Question

Why does Hedin's vertex have two long-wavelength limits, even for a local self-energy?

I am modelling a narrow-band oxide metal, meant as an electrode layer, with a local self-energy Σ(ε) and an assumed quasiparticle weight Z = 0.5. I need Hedin's vertex Γ = 1 + δΣ/δV for a perturbation of small wave vector q and small frequency ω, and I get two answers.

If a uniform potential shifts the energy argument of Σ, then Γ = 1 − ∂Σ/∂ε = 1/Z = 2. If it shifts the chemical potential, then Γ = 1 − ∂Σ/∂μ, which I expect to involve the compressibility. Which one is right? And how can the order of q → 0 and ω → 0 matter when Σ does not depend on momentum? I would like to see the result derived in two independent ways, with the assumptions of each spelled out.

Answer

Both are right: they are limits of one function, taken in different orders. Charge conservation fixes the vertex at q = 0 through the Ward identity

ω Γ(k; ε+ω, ε; q = 0) = G⁻¹(k, ε+ω) − G⁻¹(k, ε).   (1)

Write Γ_dyn for the limit in which q → 0 is taken first and ω → 0 second, and Γ_stat for the opposite order. On the Fermi surface of an isotropic normal Fermi liquid,

Z Γ_dyn = 1,   (2)

Γ_stat = (m/m*)(κ/κ₀)/Z = 1/[Z(1 + F₀ˢ)].   (3)

Here m*/m is the mass enhancement, κ/κ₀ the ratio of the interacting to the free compressibility, and F₀ˢ the isotropic symmetric Landau parameter. Both κ and F₀ˢ are defined without the Hartree field. Route 1 below gets (1) to (3) from a symmetry of the Hamiltonian and from thermodynamics. Route 2 gets them from diagrams and the Bethe–Salpeter equation.

Conventions

Set ħ = 1 and take zero temperature. The electrons have g equivalent components (spin and orbital), the dispersion e(k) = k²/2m and an instantaneous density–density interaction v. The Hamiltonian H commutes with the particle number N̂, and time evolution is generated by H − μN̂. The ground state is homogeneous and isotropic, with density n and no broken symmetry.

V is the total potential energy of an electron, external plus Hartree. A fixed background makes it vanish in the unperturbed state. Σ is the rest of the self-energy, that is, exchange and correlation. With ε measured from μ, the time-ordered Green's function obeys

G⁻¹(k, ε) = ε + μ − e(k) − Σ(k, ε; μ).   (4)

With 1 standing for (r₁, t₁) and so on, Hedin's vertex and the polarization are

Γ(1,2;3) = −δG⁻¹(1,2)/δV(3) = δ(1,2)δ(1,3) + δΣ(1,2)/δV(3),
P(1,2) = δn(1)/δV(2).   (5)

In Fourier space, Γ(k; ε+ω, ε; q) belongs to an electron that enters with (k, ε) and leaves with (k+q, ε+ω). Since δG = −G δG⁻¹ G, a small potential changes the propagator by δG = GΓG δV. Since δV = δV_ext + v δn, the vertex for the external potential is Γ/(1 − vP). Equations (1) to (3) refer to Γ itself.

The Fermi-liquid premise is that Σ is real and differentiable, with real first derivatives, at ε = 0 and the Fermi wave number kF. Near that point

G(k, ε) = Z/(ε − ξ + i0 sgn ξ) + regular part,   ξ = vF (k − kF),   (6)

and expanding (4) gives the weight and the quasiparticle velocity,

1/Z = 1 − ∂Σ/∂ε,   vF = Z (kF/m + ∂Σ/∂k) = kF/m*.   (7)

The free and the quasiparticle densities of states at the same kF, and the two compressibilities, are defined by

N₀ = g m kF/(2π²),   N* = g m* kF/(2π²),
n²κ₀ = N₀,   n²κ = −P_stat,   (8)

where P_stat is the limit of P with ω → 0 taken first.

Route 1: gauge symmetry and thermodynamics

Step 1. A uniform potential that depends on time.

Add u(t)N̂ to the Hamiltonian, with u switched on from zero in the distant past. Because N̂ commutes with H, the evolution operator is the unperturbed one times exp[−iθ(t)N̂], where θ(t) is the integral of u up to the time t. The field operator ψ lowers the particle number by one, so

exp(iθN̂) ψ exp(−iθN̂) = exp(−iθ) ψ.

The whole effect of the perturbation on the Heisenberg field is this phase. The Green's function in the presence of u is therefore

G_u(1,2) = exp[−iθ(t₁)] G(1,2) exp[iθ(t₂)].   (9)

At equal times the phases cancel. The density and the Hartree potential are then unchanged, and the total potential is δV = u.

The phases in (9) form a unitary transformation that is diagonal in time, so the inverse kernel G⁻¹ transforms in the same way. To first order in u,

δG⁻¹(1,2) = −i [θ(t₁) − θ(t₂)] G⁻¹(1,2).

In linear response we may take a single Fourier component, u(t) = u₀ exp(−iωt), with an infinitesimal positive imaginary part in ω for the switching. Then θ(t) = (i u₀/ω) exp(−iωt), and at wave vector k

δG⁻¹(k; t₁, t₂) = (u₀/ω) [exp(−iωt₁) − exp(−iωt₂)] G⁻¹(k; t₁ − t₂).   (10)

Let this kernel act on an incoming wave exp(−iεt₂). In the first term G⁻¹ meets the frequency ε, and in the second it meets ε + ω. Both terms leave with the time dependence exp[−i(ε+ω)t₁], and the amplitude of that outgoing wave is

(u₀/ω) [G⁻¹(k, ε) − G⁻¹(k, ε+ω)].

By (5) the same amplitude is −u₀Γ. Equating the two gives the Ward identity (1).

Step 2. The limit with q → 0 first.

Divide (1) by ω, let ω → 0 and use (4):

Γ_dyn = ∂G⁻¹/∂ε = 1 − ∂Σ/∂ε.   (11)

On the Fermi surface the right side is 1/Z by (7), which proves (2). This is your first argument. It describes a perturbation that keeps the particle number fixed and changes no occupation.

Step 3. A static potential of long wavelength.

Now take V(r) = u₀ cos(q·r), and let the system be in its ground state in this potential. For any q ≠ 0, electrons can move from the crests to the troughs at fixed total number, while μ stays the same everywhere. The premise of this step is local equilibrium: as q → 0, each region responds like a homogeneous system in contact with a reservoir at μ.

A uniform V and the chemical potential enter H − μN̂ + VN̂ through the combination μ − V. A derivative with respect to V is thus minus a derivative with respect to μ, and (5) becomes

Γ_stat = ∂G⁻¹/∂μ = 1 − ∂Σ/∂μ,   P_stat = −dn/dμ.   (12)

The derivatives of G⁻¹ and Σ are taken at fixed k and fixed ε, because ε = 0 marks the common Fermi level. All derivatives are taken at fixed total potential, so the Hartree shift is excluded. This is your second argument, and with (8) it gives n²κ = dn/dμ.

Step 4. Following the Fermi surface.

At every chemical potential, kF is the zero of G⁻¹ at ε = 0:

μ − e(kF) − Σ(kF, 0; μ) = 0.

Differentiate with respect to μ, remembering that kF moves:

1 − ∂Σ/∂μ = (kF/m + ∂Σ/∂k) dkF/dμ.

The left side is Γ_stat by (12), and the bracket is vF/Z by (7). Hence

Z Γ_stat = vF dkF/dμ.   (13)

Luttinger's theorem, for a normal Fermi liquid connected continuously to the free gas, states that n = g kF³/(6π²). Its differential is

dn = [g kF²/(2π²)] dkF = N* vF dkF.   (14)

Eliminating dkF between (13) and (14) gives

Z Γ_stat = (dn/dμ)/N* = (N₀/N*)(κ/κ₀) = (m/m*)(κ/κ₀),

which is the first form of (3).

Step 5. The Landau parameter.

In Landau's theory, adding a density dn of quasiparticles evenly over the Fermi surface and over the components shifts the quasiparticle energy at fixed k and fixed V by f₀ dn. This defines f₀, and F₀ˢ = N* f₀. The chemical potential is the energy of a quasiparticle at kF. It changes because kF moves along the band and because the band itself shifts:

dμ = vF dkF + f₀ dn = (1 + F₀ˢ) vF dkF,   (15)

where (14) was used in the last step. Inserting (15) in (13) gives Z Γ_stat = 1/(1 + F₀ˢ), the second form of (3).

Route 2: diagrams and the Bethe–Salpeter equation

This route starts again from the definitions (4) to (8) and uses no result of Route 1.

Step 1. The integral equation.

Write p = (k, ε) and Q = (q, ω), and let ∫dp stand for −i g ∫d³k dε/(2π)⁴. With the convergence factor exp(iε0⁺), the density is n = ∫dp G(p).

Take Σ to be the sum of the skeleton diagrams built from G and v, without the Hartree diagram. A change of G that carries Q and is the same for all components changes Σ by

δΣ(p) = ∫dp′ K(p, p′; Q) δG(p′).

This defines the irreducible particle–hole kernel K, averaged over the components of p′. In diagrams, K acts by replacing one propagator at a time with δG and summing over all choices. Insert δG = GΓG δV here and in the density, and use (5):

Γ(p) = 1 + ∫dp′ K(p, p′; Q) R(p′) Γ(p′),
P = ∫dp R(p) Γ(p),   with R(p) = G(p+Q) G(p).   (16)

Step 2. An identity for each diagram.

Set q = 0 and let K act on the particular function δG = G(k′, ε′+ω) − G(k′, ε′). Each diagram for Σ consists of one open fermion line and some number of closed fermion loops. The interaction lines do not depend on frequency, so the extra frequency ω can be routed through the diagram in any convenient way.

First let the replaced propagator lie on the open line, which has r propagators. Write Gⱼ for the j-th one at its original frequency and Gⱼ⁺ for the same one with the frequency raised by ω. Route ω along the line. The propagators before the replaced one are then unshifted, and those after it are shifted. In the sum over the position j, neighbouring terms cancel in pairs:

sum over j of G₁ … Gⱼ₋₁ (Gⱼ⁺ − Gⱼ) Gⱼ₊₁⁺ … Gᵣ⁺ = G₁⁺ … Gᵣ⁺ − G₁ … Gᵣ.   (17)

The right side is the diagram at the external frequency ε + ω minus the diagram at ε.

Next let the replaced propagator lie on a closed loop. Let ω leave the loop through one fixed vertex, and number the propagators starting from that vertex. The rest of the diagram is then the same for every j, and the sum (17) appears again. Its right side is now the loop with its circulating frequency raised by ω, minus the unshifted loop. The circulating frequency is integrated over, so a shift of that variable shows that the difference vanishes.

Adding all the diagrams,

Σ(k, ε+ω) − Σ(k, ε) = ∫dp′ K(p, p′; 0, ω) [G(k′, ε′+ω) − G(k′, ε′)].   (18)

Step 3. Solving the equation at q = 0.

Define D(p) = G⁻¹(k, ε+ω) − G⁻¹(k, ε). Multiplying by the two propagators gives

G(k, ε+ω) − G(k, ε) = −R(p) D(p).

By (4), D equals ω minus the left side of (18). Therefore

D(p) = ω + ∫dp′ K(p, p′; 0, ω) R(p′) D(p′).

So D/ω obeys the same equation (16) as Γ. If that equation has a unique solution, Γ = D/ω, which is (1). Letting ω → 0 on the Fermi surface and using (7) gives (2).

The same solution fixes the polarization at q = 0:

P(0, ω) = −(1/ω) ∫dp [G(k, ε+ω) − G(k, ε)] = 0,   (19)

again by a shift of the integration variable.

Step 4. Where the order of the limits enters.

Consider the product of the two quasiparticle poles (6) in R. Let ξ and ξ′ be the quasiparticle energies at k and k+q, and let f(ξ) be 1 for ξ < 0 and 0 for ξ > 0. If both poles lie on the same side of the real ε axis, the contour can be closed on the other side and the integral vanishes. If they lie on opposite sides, one residue remains. With the infinitesimal imaginary parts left implicit, both cases are covered by

−i ∫(dε/2π) (pole part of R) = Z² [f(ξ) − f(ξ′)]/(ω + ξ − ξ′).   (20)

For small q we have ξ′ − ξ = vF q x, where x is the cosine of the angle between k and q, and f(ξ) − f(ξ′) = δ(ξ) vF q x. As Q → 0 the two poles pinch the real axis at ε = 0, so this contribution is concentrated on the Fermi surface. The momentum integral of δ(ξ), summed over components, is N*. For a function X(p) that is smooth there, and for small Q,

∫dp R X = ∫dp R_dyn X + Z²N* ⟨X vF q x/(ω − vF q x)⟩.   (21)

The brackets denote the average over the Fermi surface at ε = 0. The premise of this step is that the remainder R_dyn and the kernel K have limits at Q → 0 that do not depend on the order.

The fraction in (21) tends to 0 if q → 0 first, which justifies the name R_dyn. It tends to −1 if ω → 0 first. Hence

R_stat = R_dyn − Δ,   where ∫dp Δ X = Z²N* ⟨X⟩.

Step 5. Relating the two vertices.

Use an operator notation in which K acts by ∫dp′ on everything to its right, while R and Δ multiply. The two limits of (16) are

Γ_dyn = 1 + K R_dyn Γ_dyn,
Γ_stat = 1 + K R_dyn Γ_stat − K Δ Γ_stat.

Define the four-point vertex T by T = K + K R_dyn T. For any function Y, the equation X = KY + K R_dyn X is then solved by X = TY. Apply this first to X = Γ_dyn − 1, for which Y = R_dyn, and then to X = Γ_stat − Γ_dyn, for which Y = −ΔΓ_stat:

Γ_dyn = 1 + T R_dyn,   Γ_stat = Γ_dyn − T Δ Γ_stat.   (22)

In this route the Landau parameter is defined by F₀ˢ = Z²N*⟨T⟩, with both momenta of T on the Fermi surface and the average taken over the angle between them. By isotropy Γ_stat has one value on the whole Fermi surface, so it comes out of the average. The second equation of (22) becomes Γ_stat = Γ_dyn − F₀ˢ Γ_stat, and with (2),

Γ_stat = Γ_dyn/(1 + F₀ˢ) = 1/[Z(1 + F₀ˢ)].   (23)

This is the second form of (3).

Step 6. The compressibility.

By (16), P_stat = ∫dp (R_dyn − Δ) Γ_stat. Insert (22) for Γ_stat in the term with R_dyn:

P_stat = ∫dp R_dyn Γ_dyn − ∫dp R_dyn T Δ Γ_stat − ∫dp Δ Γ_stat.

The first term is the limit of P(0, ω) and vanishes by (19). The kernel K is the second derivative of the Luttinger–Ward functional, taken without its Hartree term. At Q → 0 it is therefore symmetric in p and p′, and so is T. In the second term we may thus let T act on R_dyn. The last two terms then contain the factor 1 + T R_dyn, which is Γ_dyn by (22):

P_stat = −∫dp Γ_dyn Δ Γ_stat = −Z²N* Γ_dyn Γ_stat = −Z N* Γ_stat.   (24)

With (8) this reads Z Γ_stat = n²κ/N* = (m/m*)(κ/κ₀), the first form of (3).

Each route has now given n²κ = N*/(1 + F₀ˢ) with its own definition of F₀ˢ. The thermodynamic and the diagrammatic definitions therefore agree.

Your local model

If ∂Σ/∂k = 0, equation (7) gives m/m* = Z. The factor Z then cancels in the first form of (3). Combining this with (11), (12) and (23),

Γ_dyn = m*/m,   Γ_stat = κ/κ₀,
F₀ˢ = (∂Σ/∂μ − ∂Σ/∂ε)/(1 − ∂Σ/∂μ).   (25)

Locality does not make the limits commute. The fraction in (21) comes from the dispersion of the quasiparticles, and vF = Z kF/m is not zero for a local Σ. By (25), equality of the two limits is equivalent to ∂Σ/∂μ = ∂Σ/∂ε, which says that to first order Σ depends on ε and μ through the absolute energy ε + μ. Knowing Σ(ε) at one filling gives you Γ_dyn, but for Γ_stat you also need the change of Σ with filling.

For numbers, assume that the premises above hold and that the self-energy near the reference chemical potential μ₀ is

Σ(ε; μ) = a (μ − μ₀) + b Ω² ε/(ε² − Ω²).   (26)

Its slope at ε = 0 is −b, so your Z requires b = 1/Z − 1 = 1. Take the assumed values a = 0.2 and Ω = 2 eV. All the numbers that follow belong to this model. The Ward identity gives the vertex at q = 0 for an electron that starts at the Fermi level:

Γ(ω, 0; q = 0) = 1 + b Ω²/(Ω² − ω²).

This is 2.33 at ω = 1 eV and tends to Γ_dyn = 2 as ω → 0. The other order of limits gives Γ_stat = κ/κ₀ = 1 − a = 0.800, and (25) gives F₀ˢ = 1.50. Relative to the bare vertex, the same self-energy enhances the coupling in one limit and reduces it in the other.

Assume further g = 6 (three orbitals and spin), a band mass equal to the free-electron mass, and one electron per cubic cell of edge 0.4 nm. Then kF = 5.36 nm⁻¹. Per cell, N₀ = 1.37 eV⁻¹, N* = 2.74 eV⁻¹ and dn/dμ = N*/(1 + F₀ˢ) = 1.10 eV⁻¹.

Equation (21) also connects the two limits. Assume that T does not depend on the angle on the Fermi surface, so that Γ is constant there for any ratio of ω to q. Step 5 of Route 2 then goes through with Δ multiplied by L, where L is minus the average of the fraction in (21). Continue to imaginary frequency, ω = i y vF q with y > 0. The part of the fraction that is odd in x averages to zero, and

L(y) = ⟨x²/(x² + y²)⟩ = 1 − y arctan(1/y),
Γ = 1/[Z(1 + F₀ˢ L(y))].   (27)

As y → 0, L → 1 and Γ → Γ_stat. As y → ∞, L → 0 and Γ → Γ_dyn. In between, the model has Γ = 0.958 at y = 0.2, Γ = 1.51 at y = 1 and Γ = 1.96 at y = 5. The value of the vertex at the origin of the (q, ω) plane depends on the direction of approach.

Compared with its two limits and with the bare vertex, the Γ of (27) rises monotonically from Γ_stat = 0.800 to Γ_dyn = 2 and passes through the bare value 1 on the way. The figure shows it against y on a logarithmic axis, with Z = 0.5 and F₀ˢ = 1.50 held fixed. The crossover lies where |ω| is comparable to vF q, so the ratio of the two decides which limit applies, however small both are.

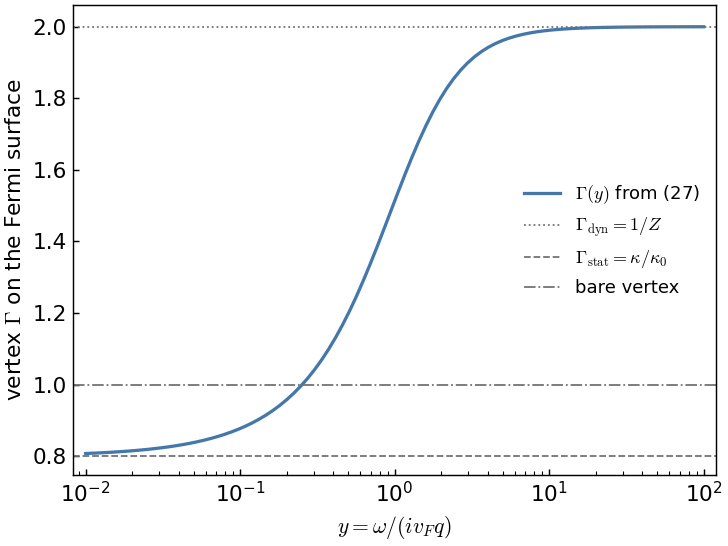

What each route assumes

Both routes assume a number-conserving Hamiltonian, a homogeneous state and a vertex defined with respect to the total potential. To read (1) as the limit q → 0, both take Γ to be continuous in q at fixed ω ≠ 0. For (2) and (3), both assume a normal Fermi liquid at zero temperature with Z > 0. For (3), both use isotropy, so that a single number describes the whole Fermi surface, and both need 1 + F₀ˢ ≠ 0.

Route 1 obtains (1) from the commutation of H with N̂ and the existence of G⁻¹. It uses neither an expansion in v nor quasiparticles, so (1) holds whether or not the system is a Fermi liquid. Its static limit needs four further premises:

• Local equilibrium, which identifies the static response at q → 0 with a derivative with respect to μ.
• Differentiability of Σ and kF in μ.
• Luttinger's theorem, which turns the motion of kF into a change of density.
• Landau's form of the quasiparticle energy, which introduces F₀ˢ.

Route 2 works at a single chemical potential and uses none of those four. Its premises are these:

• The skeleton diagrams represent Σ, and K is derived from the same diagrams with the same G.
• The frequency integrals allow a shift of the integration variable.
• The Bethe–Salpeter equation has a unique solution, and T exists.
• The pinch of the two quasiparticle poles is the sole source of the dependence on the order of limits.
• K is symmetric, as used in (24).

The cancellation in (17) works diagram by diagram. Identity (1) therefore also holds for a chosen subset of skeleton diagrams, provided that G solves Dyson's equation with that Σ and that Γ solves (16) with the corresponding kernel. Closed loops contribute zero to (18), so a kernel that differentiates the open line and omits the loops satisfies (1) as well. For self-consistent GW, that is the ladder with the screened interaction W held fixed. Satisfying (1) thus does not show that a kernel is the full derivative δΣ/δG that defines Γ_stat. Setting Γ = 1 while keeping a frequency-dependent Σ violates (1), and in your model it gives ZΓ = 0.5 in place of (2).

Finally, the routes can be joined. Equation (24) gives n²κ = Z N* Γ_stat without Luttinger's theorem, and equations (12) and (13) do not use that theorem either. Together they give dn/dμ = N* vF dkF/dμ, which is (14). The premises of Route 2, supplemented by local equilibrium and differentiability in μ, thus imply the differential form of Luttinger's theorem that Route 1 takes as an input.